# Appendix: The image plane as the centroid of induced charge, and the metal term in the inverse capacitance

## 1. Premises and conventions

SI units are used. The $x$ axis points from the metal into the solution, and all densities are averages over planes parallel to the surface. The elementary charge is $e>0$, and exponentials are written $\exp$.

1. The ionic charge of the metal is smeared into a uniform background (jellium) of number density $n_+(x)=\bar n$ for $x<0$ and $n_+(x)=0$ for $x>0$. The plane $x=0$ is the jellium edge.
2. The electron density is $n(x;\sigma)$, where $\sigma$ is the charge of the metal per area. With the metal's charge density $\rho=e(n_+-n)$,
$$\sigma=\int\rho(x;\sigma)\,dx. \tag{1}$$
3. The solution carries the charge density $\rho_S(x;\sigma)$, which includes both ions and polarisation charge. Its integral is $-\sigma$, and it lies beyond the region occupied by the metal's electrons.
4. Deep in either phase the field vanishes. First moments of the charge densities converge, and they may be differentiated with respect to $\sigma$ at fixed $\bar n$.

Differentiating (1) gives $\int(\partial\rho/\partial\sigma)\,dx=1$. The centroid of the charge induced by a small change of $\sigma$ is therefore
$$x_{\rm im}(\sigma)=\int x\,\frac{\partial\rho}{\partial\sigma}\,dx=\frac{\int x\,\delta n\,dx}{\int\delta n\,dx},\qquad \delta n=\frac{\partial n}{\partial\sigma}\,\delta\sigma . \tag{2}$$
The second form follows because the background is fixed, so that $\delta\rho=-e\,\delta n$ and the factor $-e$ cancels in the ratio.

With the dipole moment per area $p(\sigma)=\int x\rho\,dx$, equation (2) reads
$$x_{\rm im}(\sigma)=\frac{dp}{d\sigma}. \tag{3}$$
The dipole moment $p(0)$ of the uncharged surface has no influence on $x_{\rm im}$.

## 2. Why the centroid is the image plane

For this section the space outside the metal is vacuum, and a weak external charge is placed there. Let one lateral Fourier component of its potential, on the metal side of the charge, be $A\exp(kx)$ times a plane wave along the surface, with $k>0$. The metal responds linearly with a charge density $\delta\rho(x;k)$ of the same lateral form. Two further premises are made: this charge stays within a layer of finite thickness as $k\to0$, and its normalised profile then tends to $\partial\rho/\partial\sigma$.

A charge sheet of lateral wavenumber $k$ at $x'$ produces the potential $\exp(-k|x-x'|)/(2\epsilon_0k)$ per unit amplitude. On the metal side of the induced charge the total potential is thus
$$\exp(kx)\left[A+\frac{1}{2\epsilon_0k}\int \exp(-kx')\,\delta\rho\,dx'\right].$$
A metal screens a static potential within a length that stays finite as $k\to0$, whereas $\exp(kx)$ decays over the length $1/k$. The bracket must therefore vanish:
$$\int \exp(-kx)\,\delta\rho\,dx=-2\epsilon_0kA. \tag{4}$$

On the vacuum side the induced potential is
$$\phi_{\rm ind}(x)=\frac{\exp(-kx)}{2\epsilon_0k}\int \exp(kx')\,\delta\rho\,dx'.$$
Write $\exp(kx')=\exp(-kx')+2\sinh(kx')$. The first part is given by (4). In the second part, $\sinh(kx')=kx'$ to leading order, and the first moment of $\delta\rho$ is $x_{\rm im}$ times its integral, which is $-2\epsilon_0kA$ to leading order. Hence
$$\phi_{\rm ind}(x)=-A\exp(-kx)\,[1+2kx_{\rm im}+o(k)]. \tag{5}$$

An ideal conductor with its surface at $x=x_0$ requires $A\exp(kx_0)+\phi_{\rm ind}(x_0)=0$. This gives $\phi_{\rm ind}=-A\exp(2kx_0)\exp(-kx)$, whose expansion to first order in $k$ agrees with (5) when $x_0=x_{\rm im}$.

For a point charge $Q$ at $x=z$ the amplitude is $A=Q\exp(-kz)/(2\epsilon_0k)$. Summing (5) over lateral wavevectors with the measure $k\,dk/(2\pi)$ gives the induced potential at the charge:
$$\phi_{\rm ind}(z)=-\frac{Q}{4\pi\epsilon_0}\int_0^\infty \exp(-2kz)(1+2kx_{\rm im})\,dk=-\frac{Q}{8\pi\epsilon_0}\left(\frac1z+\frac{x_{\rm im}}{z^2}\right),$$
up to terms smaller than $z^{-2}$ at large $z$. The part of the energy quadratic in $Q$ is $\tfrac12Q\phi_{\rm ind}$, so that
$$W=-\frac{Q^2}{16\pi\epsilon_0}\left(\frac1z+\frac{x_{\rm im}}{z^2}\right)=-\frac{Q^2}{16\pi\epsilon_0\,(z-x_{\rm im})}+o(z^{-2}). \tag{6}$$
The distance in the classical image law is counted from the centroid of the induced charge.

## 3. The inverse capacitance

Let $\Delta\phi=\phi(-\infty)-\phi(\infty)$ be the potential of the metal relative to the solution. The field obeys $\epsilon_0\,dE/dx=\rho+\rho_S$, since polarisation charge is included in $\rho_S$. Integration by parts gives
$$\Delta\phi=\int E\,dx=\big[xE\big]_{-\infty}^{\infty}-\int x\,\frac{dE}{dx}\,dx=-\frac1{\epsilon_0}\int x(\rho+\rho_S)\,dx. \tag{7}$$
The boundary term vanishes because the field decays faster than $1/|x|$ when the first moments converge absolutely, which is the sense of convergence adopted here.

The differential capacitance per area is defined by $1/C=d\Delta\phi/d\sigma$. Define the centroid of the differential solution charge, whose integral is $-1$, by
$$x_S=-\int x\,\frac{\partial\rho_S}{\partial\sigma}\,dx .$$
Differentiating (7) and using (2) yields
$$\frac1C=\frac{x_S-x_{\rm im}}{\epsilon_0}=\frac1{C_M}+\frac1{C_S},\qquad \frac1{C_M}=-\frac{x_{\rm im}(\sigma)}{\epsilon_0},\qquad \frac1{C_S}=\frac{x_S}{\epsilon_0}. \tag{8}$$

The interface thus acts as a vacuum capacitor whose plates lie at the two centroids. Moving the origin by a length $b$ changes $x_S$ and $x_{\rm im}$ equally, so $C$ is unchanged while $C_M$ and $C_S$ change. The metal term has a definite value once its reference plane is stated; here that plane is the jellium edge.

Let $C_0=\epsilon_0/x_S$ be the capacitance obtained by placing the metal's differential charge at the edge. Then
$$\frac{C}{C_0}=\frac{x_S}{x_S-x_{\rm im}}, \tag{9}$$
which exceeds 1 for $0<x_{\rm im}<x_S$. A negative metal term raises the capacitance.

**Solution model.** Let a layer of thickness $t$ and relative permittivity $\epsilon_r$ begin at $x=b$, with the ions in the plane $x=b+t$. The field is $\sigma/\epsilon_0$ between the metal's electrons and the layer, and $\sigma/(\epsilon_0\epsilon_r)$ inside the layer. The polarisation charge at $x=b$ is $-\sigma(1-1/\epsilon_r)$. The ions and the polarisation charge at $x=b+t$ sum to $-\sigma/\epsilon_r$. Therefore
$$x_S=b\left(1-\frac1{\epsilon_r}\right)+\frac{b+t}{\epsilon_r}=b+\frac{t}{\epsilon_r}. \tag{10}$$

## 4. The sign of the metal term

A balance of forces relates $x_{\rm im}$ to the response of the electrons outside the edge. Add the premise that electrons are subject to two forces per volume: the electric force $-enE$ and the gradient of their internal stress $\Pi(x)$, which contains the kinetic, exchange and correlation parts. Equilibrium requires
$$\frac{d\Pi}{dx}=-enE. \tag{11}$$
Deep in the metal $\Pi$ equals the bulk pressure $P(\bar n)$, and beyond the electrons it is zero. Integrating (11) up to a point $x_1$ between the electrons and the solution charge gives
$$P(\bar n)=e\int_{-\infty}^{x_1}nE\,dx. \tag{12}$$

Since $en=en_+-\rho$, two integrals are needed. The background part is $e\bar n\int_{-\infty}^0E\,dx=e\bar n[\phi(-\infty)-\phi(0)]$. The part with $\rho=\epsilon_0\,dE/dx$ is
$$\int_{-\infty}^{x_1}\rho E\,dx=\frac{\epsilon_0}{2}E(x_1)^2=\frac{\sigma^2}{2\epsilon_0},$$
because $E(x_1)=\sigma/\epsilon_0$. Thus
$$P(\bar n)=e\bar n\,[\phi(-\infty)-\phi(0)]-\frac{\sigma^2}{2\epsilon_0}. \tag{13}$$

Integration by parts over the half-space $x<0$ gives $\phi(-\infty)-\phi(0)=-\epsilon_0^{-1}\int_{-\infty}^0x\rho\,dx$. The left side of (13) does not depend on $\sigma$, so differentiation yields
$$\int_{-\infty}^0x\,\frac{\partial\rho}{\partial\sigma}\,dx=-\frac{\sigma}{e\bar n}. \tag{14}$$
Inserting this into (2) leaves
$$x_{\rm im}(\sigma)=\int_0^\infty x\,\frac{\partial\rho}{\partial\sigma}\,dx-\frac{\sigma}{e\bar n}. \tag{15}$$

At $\sigma=0$, where the derivative exists, the centroid is determined by the response outside the edge. If a positive change of $\sigma$ lowers the electron density throughout that outer region, then $\partial\rho/\partial\sigma>0$ there, and $x_{\rm im}(0)>0$. This is the sense in which electron spill-out makes $1/C_M$ negative: the spilled electrons must respond to the charge. For $\sigma>0$, the sign is negative as long as the outer moment exceeds $\sigma/(e\bar n)$.

**Contrast: electrons held back by a wall.** Let a rigid wall confine the electrons to $x<0$, and let them screen linearly with $\delta\rho=-\epsilon_0\kappa^2\phi$. The potential is $B\exp(Kx)$ inside, with $K=\sqrt{k^2+\kappa^2}$, and $A\exp(kx)+R\exp(-kx)$ outside. Continuity of potential and slope gives
$$\frac RA=\frac{k-K}{k+K}=-1+\frac{2k}{\kappa}+O(k^2).$$
Comparison with (5) yields $x_{\rm im}=-1/\kappa$, which is the centroid of a charge proportional to $\exp(\kappa x)$ in $x<0$. The metal term is now positive, $1/C_M=1/(\epsilon_0\kappa)$. Equation (15) does not apply, because the wall exerts a force absent from (11).

## 5. A profile that can be solved in closed form

To obtain $x_{\rm im}(\sigma)$ explicitly, take a model electron fluid with the local pressure $\Pi=\tfrac12Gn^2$, where $G$ is a constant. Where $n>0$, equation (11) becomes $G\,dn/dx=-eE$. Define
$$\lambda=\frac{\sqrt{\epsilon_0G}}{e},\qquad u=\frac x\lambda,\qquad \nu=\frac n{\bar n},\qquad s=\frac{\sigma}{e\bar n\lambda}.$$
Differentiating once more and using $\epsilon_0\,dE/dx=e(n_+-n)$ gives
$$\nu''=\nu-1\quad(u<0),\qquad \nu''=\nu\quad(0<u<u_c), \tag{16}$$
where primes denote derivatives with respect to $u$, and the electrons end at $u_c$.

The pressure vanishes at $u_c$, so $\nu(u_c)=0$. The field there is $\sigma/\epsilon_0$, so $\nu'(u_c)=-s$. The solution that tends to the bulk density is
$$\nu=1-\alpha\exp(u)\quad(u<0),\qquad \nu=s\sinh(u_c-u)\quad(0<u<u_c). \tag{17}$$
Pressure and field are continuous at the edge, and hence so are $\nu$ and $\nu'$:
$$1-\alpha=s\sinh u_c,\qquad \alpha=s\cosh u_c.$$
Adding the two conditions gives $1=s\exp(u_c)$, so that
$$u_c=\ln\frac1s,\qquad \alpha=\frac{1+s^2}{2},\qquad 0<s<1. \tag{18}$$

The dipole moment in units of $e\bar n\lambda^2$ is
$$\frac{p}{e\bar n\lambda^2}=\int_{-\infty}^0u\,\alpha\exp(u)\,du-s\int_0^{u_c}u\sinh(u_c-u)\,du=-\alpha-s(\sinh u_c-u_c).$$
Since $\alpha+s\sinh u_c=1$, this equals $-1+su_c=-1-s\ln s$. Equation (3) then gives
$$x_{\rm im}=\lambda\left(\ln\frac1s-1\right),\qquad \frac1{C_M}=-\frac{\lambda}{\epsilon_0}\left(\ln\frac1s-1\right). \tag{19}$$

The force balance can be verified on this solution. The inner moment of the differential charge is $-\lambda\,d\alpha/ds=-\lambda s=-\sigma/(e\bar n)$, as (14) requires. Outside the edge, $\nu=\tfrac12[\exp(-u)-s^2\exp(u)]$, so the scaled differential charge density is $-\partial\nu/\partial s=s\exp(u)>0$. Its first moment is $u_c-1+s$, and adding the inner part $-s$ reproduces (19).

In this model $1/C_M$ is negative for $s<\exp(-1)$ and positive for $\exp(-1)<s<1$. As $s\to0$ the centroid moves outward without bound, so the model is evaluated at a finite positive charge.

## 6. Numerical illustration: Ag(111) and Ag(110)

Both faces are represented by a model face-centred cubic crystal with an assumed lattice parameter $a=$ 0.41 nm and one conduction electron per atom, also assumed. With four atoms per cubic cell,
$$\bar n=\frac4{a^3},$$
which is 5.80 × 10²⁸ m⁻³. The two faces share this density.

The spacing of atomic planes is the volume per atom, $a^3/4$, divided by the area per atom in a plane. That area is $\sqrt3a^2/4$ for (111) and $a^2/\sqrt2$ for (110), so
$$d_{111}=\frac a{\sqrt3},\qquad d_{110}=\frac a{2\sqrt2}.$$
Smearing each atomic plane into a background slab of thickness $d$ centred on that plane puts the jellium edge a distance $d/2$ outside the top atomic plane.

The metal charge is set to $\sigma=$ 0.05 C m⁻², and the length in the electron model is assumed to be $\lambda=$ 0.05 nm. This gives $s=$ 0.108. From (19), $x_{\rm im}=$ 0.0615 nm beyond the edge, and $C_M=$ −0.144 F m⁻². In jellium these values are the same for both faces, because $\bar n$, $\lambda$ and $\sigma$ are the same.

For the solution, assume that the dielectric layer begins $h=$ 0.25 nm outside the top atomic plane on both faces. Its assumed thickness is $t=$ 0.30 nm and its assumed relative permittivity is $\epsilon_r=$ 6. Measured from the jellium edge, $b=h-d/2$, and (8) and (10) give
$$C=\frac{\epsilon_0}{h-d/2+t/\epsilon_r-x_{\rm im}}. \tag{20}$$
The electrons end 0.111 nm beyond the edge, before the dielectric layer begins on either face, as premise 3 requires.

| Quantity | Model Ag(111) | Model Ag(110) |
|---|---|---|
| Edge above top atomic plane, $d/2$ (nm) | 0.118 | 0.0725 |
| Start of dielectric layer, $b$ (nm) | 0.132 | 0.178 |
| Solution centroid, $x_S$ (nm) | 0.182 | 0.228 |
| Plate separation, $x_S-x_{\rm im}$ (nm) | 0.120 | 0.166 |
| $C_0=\epsilon_0/x_S$ (F m⁻²) | 0.0487 | 0.0389 |
| $C$ (F m⁻²) | 0.0737 | 0.0533 |
| $C/C_0$ | 1.51 | 1.37 |

The same negative metal term raises the capacitance of both model faces. The factor is larger for (111), whose edge lies closer to the solution charge and whose $x_S$ is therefore smaller.

Compared with its $C_0$, the capacitance $C$ of each model face is larger at small $\sigma$ and smaller at large $\sigma$. Both are plotted against the metal charge, with $a=$ 0.41 nm, $\lambda=$ 0.05 nm, $h=$ 0.25 nm, $t=$ 0.30 nm and $\epsilon_r=$ 6 held fixed. The two faces cross their respective $C_0$ at the same charge, $\sigma=$ 0.171 C m⁻², where $s=\exp(-1)$ and the metal term changes sign.

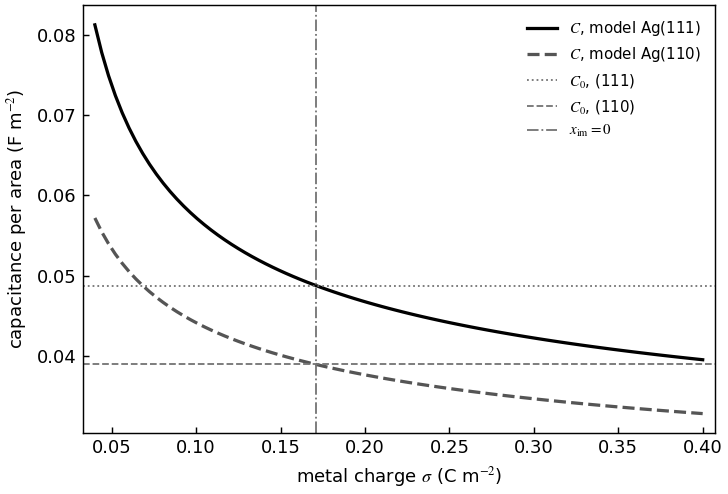

The difference between the faces comes from the edge positions:
$$\frac1{C_{110}}-\frac1{C_{111}}=\frac{d_{111}-d_{110}}{2\epsilon_0}.$$
This ordering depends on the assumption of equal $h$. If the dielectric layer on (110) began closer to its top atomic plane by $(d_{111}-d_{110})/2=$ 0.0459 nm, the two capacitances would be equal; a still closer approach would make the (110) value the larger one.